# What does recoil do to the Cherenkov angle, and does the Frank–Tamm yield survive?

## Question

The classical Cherenkov condition $\cos\theta=1/(\beta n)$ treats the charge as moving at constant velocity. An electron that emits a photon loses energy and is deflected, so its velocity changes. What is the emission angle when this recoil is included, and how many photons are emitted per unit path?

I would like to see two derivations, one with photons and one from Maxwell's equations without photon modes, and to know what each takes for granted. As a numerical case, take an electron of kinetic energy 1 MeV, light of vacuum wavelength 400 nm, and a thick, transparent model oxide with an assumed refractive index of 1.5.

## Answer

Let the electron have mass $m$, initial speed $v=\beta c$, Lorentz factor $\gamma$ and momentum $p=\gamma mv$. A photon of angular frequency $\omega$ leaves at an angle $\theta$ to the **initial** momentum, where

$$\cos\theta=\frac{1}{\beta n}\left[1+\frac{\hbar\omega\,(n^2-1)}{2\gamma mc^2}\right].\tag{1}$$

The mean number of photons per unit path and unit angular frequency is

$$\frac{d^2N}{dx\,d\omega}=\frac{\alpha}{c}\left[\sin^2\theta+\frac{n^2-1}{2}\left(\frac{\hbar\omega}{pc}\right)^2\right]\tag{2}$$

at frequencies for which (1) gives $\cos\theta\le1$, and zero at the others. Here $n=n(\omega)$, and $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ is the fine-structure constant. The Frank–Tamm yield follows when the recoil term in the bracket of (1) and the second term in the bracket of (2), which is due to spin, are both small compared with $1-1/(\beta^2n^2)$.

### Premises and notation

Units are SI. The medium is infinite, homogeneous, isotropic, non-magnetic and at rest. Its permittivity $\varepsilon_0n^2(\omega)$ is independent of the wave vector, and in the band of interest $n$ is real and greater than 1. The field starts in its vacuum state. The electron is a Dirac particle of charge $-e$, coupled to the macroscopic field and to nothing else, and the coupling is treated to lowest order.

Four abbreviations, all energies, shorten the algebra:

$$M=mc^2,\qquad \mathbf P=c\,\mathbf p,\qquad E=\sqrt{P^2+M^2}=\gamma M,\qquad w=\hbar\omega .$$

Thus $\beta=P/E$. Primes mark the electron after emission. The free Hamiltonian is $H(\mathbf P)=\boldsymbol\alpha_D\cdot\mathbf P+\beta_DM$, where, in terms of the Pauli matrices $\boldsymbol\sigma$,

$$\boldsymbol\alpha_D=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta_D=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Its positive-energy plane waves, normalised to one electron in a volume $V$, are

$$\psi=\frac{u}{\sqrt{2EV}}\,e^{i(\mathbf p\cdot\mathbf r-Et)/\hbar},\qquad u^\dagger u=2E .$$

Both routes meet the quantity

$$S=\sum_{\text{final spin}}\ \sum_{\boldsymbol\epsilon}\left|u'^\dagger\,(\boldsymbol\alpha_D\cdot\boldsymbol\epsilon)\,u\right|^2,\tag{3}$$

in which $\boldsymbol\epsilon$ runs over two real, orthogonal unit vectors perpendicular to the direction of emission. Each route evaluates it separately.

### Route 1: photons and the golden rule

**Step 1. Normalise the modes.** The transverse modes are plane waves with $k=n\omega/c$. Write the electric field of one of them as $\mathcal E_0\,\boldsymbol\epsilon\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}+\text{c.c.}$ Brillouin's formula for a lossless dispersive medium gives the mean energy density, electric plus magnetic:

$$U=\varepsilon_0|\mathcal E_0|^2\left[\frac{d(\omega n^2)}{d\omega}+n^2\right]=2\varepsilon_0\,n\,n_g\,|\mathcal E_0|^2 .$$

The group index $n_g=d(n\omega)/d\omega$ is taken to be positive. Setting $UV=\hbar\omega$ fixes the amplitude belonging to one quantum. The vector potential has amplitude $A_0=|\mathcal E_0|/\omega$, so in the Coulomb gauge

$$\hat{\mathbf A}=\sum_{\mathbf k,\boldsymbol\epsilon}A_0\,\boldsymbol\epsilon\left(\hat a_{\mathbf k\boldsymbol\epsilon}\,e^{i\mathbf k\cdot\mathbf r}+\hat a^\dagger_{\mathbf k\boldsymbol\epsilon}\,e^{-i\mathbf k\cdot\mathbf r}\right),\qquad A_0^2=\frac{\hbar}{2\varepsilon_0\,n\,n_g\,\omega V}.\tag{4}$$

**Step 2. Apply the conservation laws.** The interaction is $ec\,\boldsymbol\alpha_D\cdot\hat{\mathbf A}$. Its matrix element for creating one photon contains the integral of $e^{i(\mathbf p-\mathbf p'-\hbar\mathbf k)\cdot\mathbf r/\hbar}$ over the periodic box, which vanishes unless $\mathbf p'=\mathbf p-\hbar\mathbf k$. When this holds, the matrix element is

$$\mathcal M=ec\,A_0\,\frac{u'^\dagger(\boldsymbol\alpha_D\cdot\boldsymbol\epsilon)\,u}{2\sqrt{EE'}} .\tag{5}$$

Since $\hbar ck=nw$, the final electron has

$$E'^2=M^2+|\mathbf P-\hbar c\,\mathbf k|^2=E^2+n^2w^2-2Pnw\cos\theta .\tag{6}$$

Energy conservation requires $E'=E-w$, and hence $E'^2=E^2-2Ew+w^2$. Equate the two expressions and divide by $2w$:

$$nP\cos\theta=E+\tfrac{1}{2}\,w\,(n^2-1).\tag{7}$$

Division by $nP=n\beta E$ gives (1). No expansion in $w/E$ has been made.

The right side of (7) is positive, so a real angle exists when $\cos\theta\le1$, that is, when

$$w\le w_{\max}=\frac{2(nP-E)}{n^2-1}.\tag{8}$$

Squaring the energy balance has introduced no false solution, because

$$E-M-w_{\max}=\frac{\left(n\sqrt{E-M}-\sqrt{E+M}\right)^2}{n^2-1}\ge0 .$$

Every photon allowed by (8) therefore leaves the electron with $E-w\ge M$.

**Step 3. Sum over spins by a trace.** The operator $(E+H)/2E$ projects on the positive-energy states, so the sum of $uu^\dagger$ over spin is $E+H(\mathbf P)$. Average (3) over the initial spin and write $\alpha_\epsilon=\boldsymbol\alpha_D\cdot\boldsymbol\epsilon$:

$$S=\frac{1}{2}\sum_{\boldsymbol\epsilon}\operatorname{Tr}\Big\{[E'+H(\mathbf P')]\,\alpha_\epsilon\,[E+H(\mathbf P)]\,\alpha_\epsilon\Big\}.$$

The four Dirac matrices anticommute with one another and square to unity. Three terms of the trace survive, each multiplied by the trace of the unit matrix, which is four. The energy term is $EE'$, the mass term is $-M^2$, and the momentum term is $2(\mathbf P\cdot\boldsymbol\epsilon)(\mathbf P'\cdot\boldsymbol\epsilon)-\mathbf P\cdot\mathbf P'$.

Because $\boldsymbol\epsilon$ is perpendicular to $\mathbf k$, we have $\mathbf P'\cdot\boldsymbol\epsilon=\mathbf P\cdot\boldsymbol\epsilon$, and the squares of this component add up to $P^2\sin^2\theta$ over the two polarisations. Hence

$$\frac{S}{4}=P^2\sin^2\theta+EE'-\mathbf P\cdot\mathbf P'-M^2.$$

Both electron states satisfy $E^2-P^2=M^2$, so

$$EE'-\mathbf P\cdot\mathbf P'-M^2=\tfrac{1}{2}\left[|\mathbf P-\mathbf P'|^2-(E-E')^2\right]=\tfrac{1}{2}\,w^2(n^2-1),$$

and

$$S=4P^2\sin^2\theta+2w^2(n^2-1).\tag{9}$$

**Step 4. Sum over photon modes.** The golden rule gives the emission rate

$$\Gamma=\frac{2\pi}{\hbar}\int\frac{V\,d^3k}{(2\pi)^3}\;\frac{e^2c^2A_0^2\,S}{4EE'}\;\delta(E-E'-w).$$

After integration over the azimuth, $d^3k=2\pi k^2(n_g/c)\,d\omega\,d(\cos\theta)$. By (6), $|\partial E'/\partial\cos\theta|=Pnw/E'$ at fixed $\omega$. The integral over $\cos\theta$ thus selects the angle (1) and supplies a factor $E'/(Pn\hbar\omega)$:

$$\frac{d\Gamma}{d\omega}=\frac{V}{2\pi\hbar}\cdot\frac{n^2\omega^2n_g}{c^3}\cdot\frac{e^2c^2\hbar}{2\varepsilon_0nn_g\omega V}\cdot\frac{S}{4EE'}\cdot\frac{E'}{Pn\hbar\omega}=\frac{\alpha S}{4EP}.$$

The group index of the mode density has cancelled that of the mode amplitude. The electron covers a path $v=cP/E$ per unit time, so the yield per unit path is $\alpha S/(4cP^2)$. Inserting (9) gives (2).

### Route 2: the retarded field of the transition current

**Step 1. Identify the source.** The macroscopic Maxwell equations are linear. In the Heisenberg picture the field operator is therefore a free part plus the retarded field of the current operator. Define the radiated flux as the normally ordered Poynting vector. The positive-frequency free field annihilates the vacuum, which leaves the product of a negative-frequency and a positive-frequency source field.

To lowest order the current in this product is that of the free electron. Inserting a complete set of electron states between the two factors turns the flux into a sum over final states. Each term is the classical flux radiated by the real current $\mathbf J+\mathbf J^*$, where

$$\mathbf J=-ec\,\psi'^\dagger\boldsymbol\alpha_D\psi=\mathbf j\,e^{i(\mathbf q\cdot\mathbf r-\omega t)},\qquad \mathbf j=-\frac{ec\;u'^\dagger\boldsymbol\alpha_Du}{2V\sqrt{EE'}}.\tag{10}$$

This current is the beat between two de Broglie waves, with

$$\hbar\mathbf q=\mathbf p-\mathbf p',\qquad \hbar\omega=E-E' .$$

Positive frequency means $E'<E$. The negative-energy states are occupied, so $E'\ge M$. At this stage nothing ties $q$ to $\omega$: every lower state has its beat.

**Step 2. Solve Maxwell's equations.** Let the current fill a cube of side $L$ and volume $V=L^3$ inside the medium. In the Lorenz gauge of the medium the vector potential obeys $(\nabla^2+k^2)\mathbf A=-\mu_0\mathbf J$, with $k=n\omega/c$. The outgoing Green function is $e^{ikR}/(4\pi R)$, where $R$ is the distance from the source point. Far from the cube, in the direction $\hat{\mathbf r}$, the transverse part of the solution is

$$\mathbf A_\perp=\frac{\mu_0\,e^{i(kr-\omega t)}}{4\pi r}\;\mathbf j_\perp\,F(\mathbf q-k\hat{\mathbf r}),$$

$$F(\mathbf Q)=\int_Ve^{i\mathbf Q\cdot\mathbf r'}\,d^3r'=\prod_{i=x,y,z}\frac{2\sin(Q_iL/2)}{Q_i}.$$

The far electric field is $i\omega\mathbf A_\perp$ and the magnetic field is $ik\,\hat{\mathbf r}\times\mathbf A_\perp$. With the complex conjugates added, the time-averaged Poynting flux is $2\omega k|\mathbf A_\perp|^2/\mu_0$. The power $I$ radiated per solid angle for one final state is then

$$\frac{dI}{d\Omega}=\frac{\mu_0\,\omega k}{8\pi^2}\,|\mathbf j_\perp|^2\,|F(\mathbf q-k\hat{\mathbf r})|^2 .$$

The square of each factor in $F$ is a peak of area $2\pi L$ whose width falls as $1/L$. For a large cube, $|F|^2\to(2\pi)^3V\,\delta^3(\mathbf q-k\hat{\mathbf r})$. The light thus travels along $\mathbf q$. The integral of this delta function over all directions $\hat{\mathbf r}$ is $\delta(q-k)/k^2$, so

$$I=\frac{\pi\mu_0\,\omega V}{k}\,|\mathbf j_\perp|^2\,\delta(q-k).\tag{11}$$

A beat radiates when its phase velocity $\omega/q$ equals $c/n$, the phase velocity of light in the medium.

**Step 3. Find the angle from the phase velocity.** For two free-electron states $E^2-E'^2=P^2-P'^2$. Factorised, this reads $(E-E')(E+E')=(\mathbf P-\mathbf P')\cdot(\mathbf P+\mathbf P')$, or

$$\omega=\mathbf q\cdot\bar{\mathbf v},\qquad \bar{\mathbf v}=c\,\frac{\mathbf P+\mathbf P'}{E+E'}.$$

The beat pattern is carried along at $\bar{\mathbf v}$, the energy-weighted mean of the initial and final velocities. Phase matching demands $\hat{\mathbf q}\cdot\bar{\mathbf v}=c/n$, which is the classical Cherenkov condition with $\bar{\mathbf v}$ in place of $\mathbf v$.

To refer the angle to the initial momentum, use $\hat{\mathbf q}\cdot\mathbf P=P\cos\theta$ and $\hat{\mathbf q}\cdot\mathbf P'=P\cos\theta-nw$. The condition becomes

$$\frac{2P\cos\theta-nw}{2E-w}=\frac1n .\tag{12}$$

Solving for $\cos\theta$ gives $(2E-w+n^2w)/(2nP)$, which is (1). The $n^2$ in the recoil term comes from the momentum the electron loses, and the $-1$ from the energy it loses.

**Step 4. Evaluate the current with explicit spinors.** Put $\mathbf P$ along $z$ and let the electron be deflected through an angle $\chi$ towards $+x$. The light then leaves along $\hat{\mathbf q}=(-\sin\theta,0,\cos\theta)$, and the transverse unit vectors are $(\cos\theta,0,\sin\theta)$ and $(0,1,0)$. A state whose helicity has sign $s=\pm1$ is

$$u=\begin{pmatrix}\sqrt{E+M}\;\xi_s\\ s\sqrt{E-M}\;\xi_s\end{pmatrix}.$$

Take the initial two-spinor $\xi_+=(1,0)$. The final ones are $\xi'_+=(\cos\frac\chi2,\sin\frac\chi2)$ and $\xi'_-=(-\sin\frac\chi2,\cos\frac\chi2)$. Multiplying out gives

$$u'^\dagger_+\boldsymbol\alpha_Du=C_+\left(\sin\tfrac\chi2,\ i\sin\tfrac\chi2,\ \cos\tfrac\chi2\right),$$

$$u'^\dagger_-\boldsymbol\alpha_Du=C_-\left(\cos\tfrac\chi2,\ i\cos\tfrac\chi2,\ -\sin\tfrac\chi2\right),$$

where

$$C_\pm=\sqrt{(E'+M)(E-M)}\pm\sqrt{(E'-M)(E+M)},\qquad C_\pm^2=2\left(EE'-M^2\pm PP'\right).$$

Projection on the two transverse vectors yields the helicity-conserving and helicity-reversing parts of (3):

$$S_+=C_+^2\left[\sin^2\tfrac\chi2+\sin^2\!\left(\theta+\tfrac\chi2\right)\right],\qquad S_-=C_-^2\left[\cos^2\tfrac\chi2+\cos^2\!\left(\theta+\tfrac\chi2\right)\right].\tag{13}$$

Reflection in the $xz$ plane reverses both helicities and leaves the momenta unchanged, so the other initial helicity gives the same two values. Add them, using $\cos\chi+\cos(2\theta+\chi)=2\cos\theta\cos(\theta+\chi)$:

$$\frac{S}{4}=EE'-M^2-PP'\cos\theta\cos(\theta+\chi).$$

The angle between $\mathbf P'$ and $\mathbf q$ is $\theta+\chi$, so $P'\cos(\theta+\chi)=P\cos\theta-nw$. Also $EE'-M^2=P^2-Ew$. Therefore

$$S=4P^2\sin^2\theta+4w\,(nP\cos\theta-E)=4P^2\sin^2\theta+2w^2(n^2-1),\tag{14}$$

where the last step uses (12).

**Step 5. Sum over final electron states.** For each helicity the number of states is $2\pi VP'^2\,dP'\,d(\cos\chi)/(2\pi\hbar c)^3$. Change variables to $\omega$ and $q$. The first follows from $P'\,|dP'|=E'\hbar\,d\omega$. For the second, the law of cosines $(\hbar cq)^2=P^2+P'^2-2PP'\cos\chi$ gives $|d(\cos\chi)|=(\hbar c)^2q\,dq/(PP')$ at fixed $\omega$. The number of states becomes

$$\frac{VE'}{4\pi^2cP}\;q\,dq\,d\omega .$$

Each transition takes the energy $\hbar\omega$ from the electron, so its rate is $I/\hbar\omega$. By (10), the sum of $|\mathbf j_\perp|^2$ over final helicities is $e^2c^2S/(4EE'V^2)$. The delta function in (11) lies within the range of $q$ when $P$, $P'$ and $nw$ can form a triangle, that is, when (12) gives a real angle. In that case

$$\frac{d\Gamma}{d\omega}=\frac{VE'k}{4\pi^2cP}\cdot\frac{\pi\mu_0V}{\hbar k}\cdot\frac{e^2c^2S}{4EE'V^2}=\frac{\mu_0e^2c}{4\pi\hbar}\,\frac{S}{4EP}.$$

The prefactor $\mu_0e^2c/(4\pi\hbar)$ equals $\alpha$. Dividing by $v=cP/E$ and inserting (14) gives (2) again.

### The spin term and the Frank–Tamm limit

For a spinless particle, the Klein–Gordon transition current has $\mathbf P+\mathbf P'$ in place of $u'^\dagger\boldsymbol\alpha_Du$, with the same normalisation. Its transverse part has the square $4P^2\sin^2\theta$, and the yield is $(\alpha/c)\sin^2\theta$ with $\theta$ from (1). The second term of (2) is thus the contribution of the spin.

Define the classical angle by $\cos\theta_0=1/(\beta n)$, and let $\eta=\hbar\omega/(\gamma mc^2)$. Substituting (1) into (2) gives

$$\frac{d^2N}{dx\,d\omega}=\frac{\alpha}{c}\sin^2\theta_0\left\{1-\rho\left[1-\frac{(n^2+1)\,\eta}{4}\right]\right\},\qquad \rho=\frac{(n^2-1)\,\eta}{\beta^2n^2-1}.\tag{15}$$

For $\rho\ll1$ and $n^2\eta\ll1$ this reduces to the Frank–Tamm yield,

$$\frac{d^2N}{dx\,d\omega}=\frac{\alpha}{c}\sin^2\theta_0=\frac{\alpha}{c}\left(1-\frac{1}{\beta^2n^2}\right).$$

A small $\eta$ does not suffice by itself, since the denominator of $\rho$ goes to zero as $\beta n\to1$. The threshold is itself moved by recoil. Setting $\theta=0$ in (7) and solving for the total energy gives

$$E_{\rm th}=\frac w2+n\sqrt{\frac{M^2}{n^2-1}+\frac{w^2}{4}},$$

which exceeds the classical value $nM/\sqrt{n^2-1}$ by $w/2$ to first order in $w$.

At this threshold $\sin\theta$ vanishes, while the spin term of (2) does not. If $P>nw$, the electron continues forward, so $\chi=0$. Then (13) gives $S_+=0$ and $S=2C_-^2$: the forward photon is emitted with a reversal of the electron's helicity.

### Numbers for the model oxide

For a kinetic energy of 1 MeV, a vacuum wavelength $\lambda$ of 400 nm and the assumed index 1.5, the model gives:

| Quantity | Value |
|---|---|
| Lorentz factor $\gamma$ | 2.96 |
| Speed $\beta$ | 0.941 |
| Photon energy $\hbar\omega$ | 3.10 eV |
| $\eta=\hbar\omega/(\gamma mc^2)$ | 2.05 × 10⁻⁶ |
| Classical angle $\theta_0$ | 44.9° |
| Recoil term in the bracket of (1) | 1.28 × 10⁻⁶ |
| Narrowing of the cone, $\theta_0-\theta$ | 1.29 × 10⁻⁶ rad |
| $\sin^2\theta_0$ | 0.498 |
| Spin term in the bracket of (2) | 2.97 × 10⁻¹² |
| Relative loss of yield, $\rho$ | 2.58 × 10⁻⁶ |
| Classical threshold, as kinetic energy | 175 keV |
| Rise of the threshold due to recoil | 1.55 eV |

Both conditions for the Frank–Tamm limit are met, and the spin term is far smaller than the recoil term. With $|d\omega|=2\pi c\,d\lambda/\lambda^2$, equation (2) gives 0.143 photons per millimetre of path and per nanometre of vacuum wavelength.

The yield falls well short of the Frank–Tamm value only just above threshold, as the figure shows by plotting their ratio, from (15), against the kinetic energy in excess of the classical threshold of 175 keV, for three wavelengths with the index held at 1.5. Each curve stays at zero up to an excess of about $\hbar\omega/2$, so shorter wavelengths set in later, and then climbs towards 1. At 400 nm, emission begins at an excess of 1.55 eV, and the loss is down to about one per cent at 155 eV.

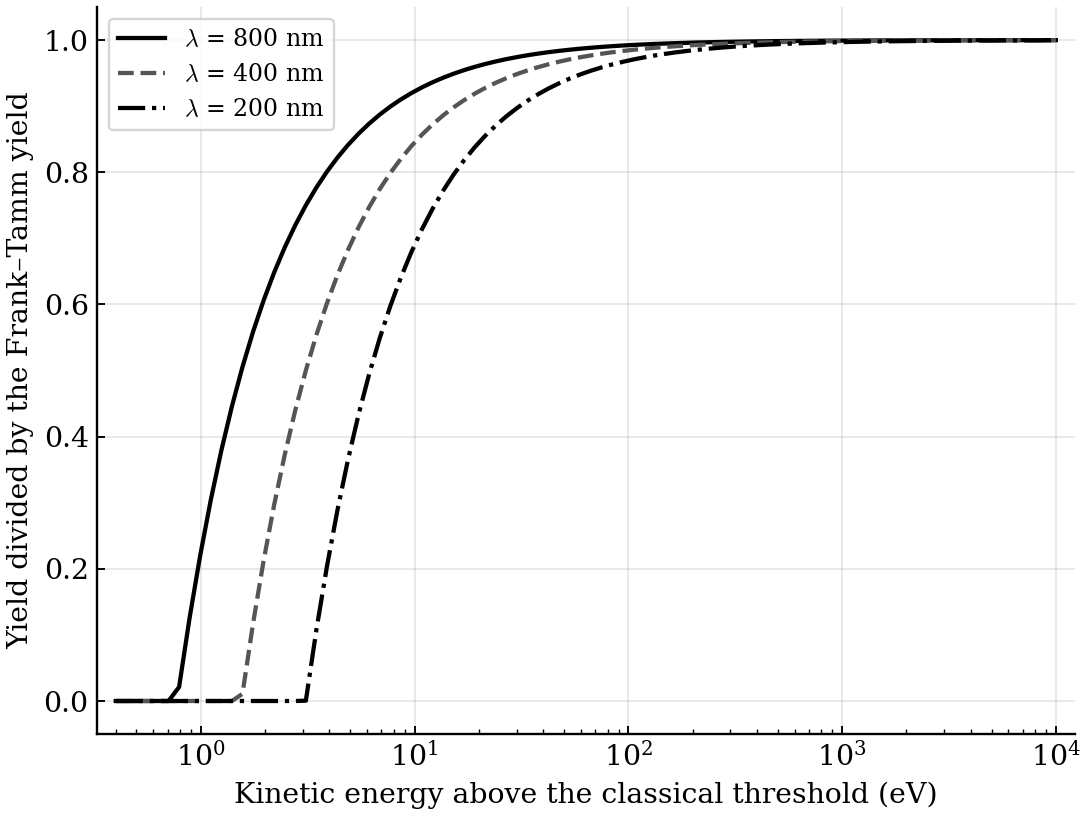

### What each route assumes

**Both routes** use the premises stated at the start: a uniform, transparent, isotropic, non-magnetic medium at rest, a field initially in vacuum, and a free Dirac electron coupled to lowest order. The yield is that of an electron with the given momentum. Multiplying it by a path length adds the premise that the speed stays the same along that path. Equation (1) uses no spinors, so it holds for a free particle of any spin with $E^2=P^2+M^2$.

**Route 1** further assumes:

- The field in the medium can be quantised as independent lossless oscillators whose energy is given by Brillouin's formula. This needs a differentiable $n(\omega)$, and the change from $k$ to $\omega$ used $n_g>0$.
- The system is invariant under translations in space and time. The conserved momentum assigned to the photon is $\hbar\mathbf k$, fixed by the phase of the mode. No division of that momentum between field and matter is needed.
- The golden rule applies: the final states form a continuum, and the time is long enough for the energy balance to become a delta function.
- The initial spin is averaged over.

**Route 2** further assumes:

- The field operators obey the linear macroscopic Maxwell equations with outgoing waves, and the flux is the normally ordered one. The index enters at the emitted frequency alone. Neither a mode amplitude nor a photon density of states is used, which is why $n_g$ does not appear.
- The radiated power is converted to a number of photons by dividing by the energy $E-E'$ that the electron gives up. The relation $|\mathbf p-\mathbf p'|=n\hbar\omega/c$ comes out of the interference of the waves from different parts of the source.
- The source is large and is observed in its far field. For finite $L$, the function $F$ spreads the light from each transition over an angle of order $2\pi/(kL)=\lambda/(nL)$. In the model oxide this spread equals the recoil shift $\theta_0-\theta$ at a side of 0.21 m.
- The initial helicity is definite. The total is the same for both helicities, so it agrees with the spin average of Route 1, and (13) splits it into its helicity-conserving and helicity-reversing parts.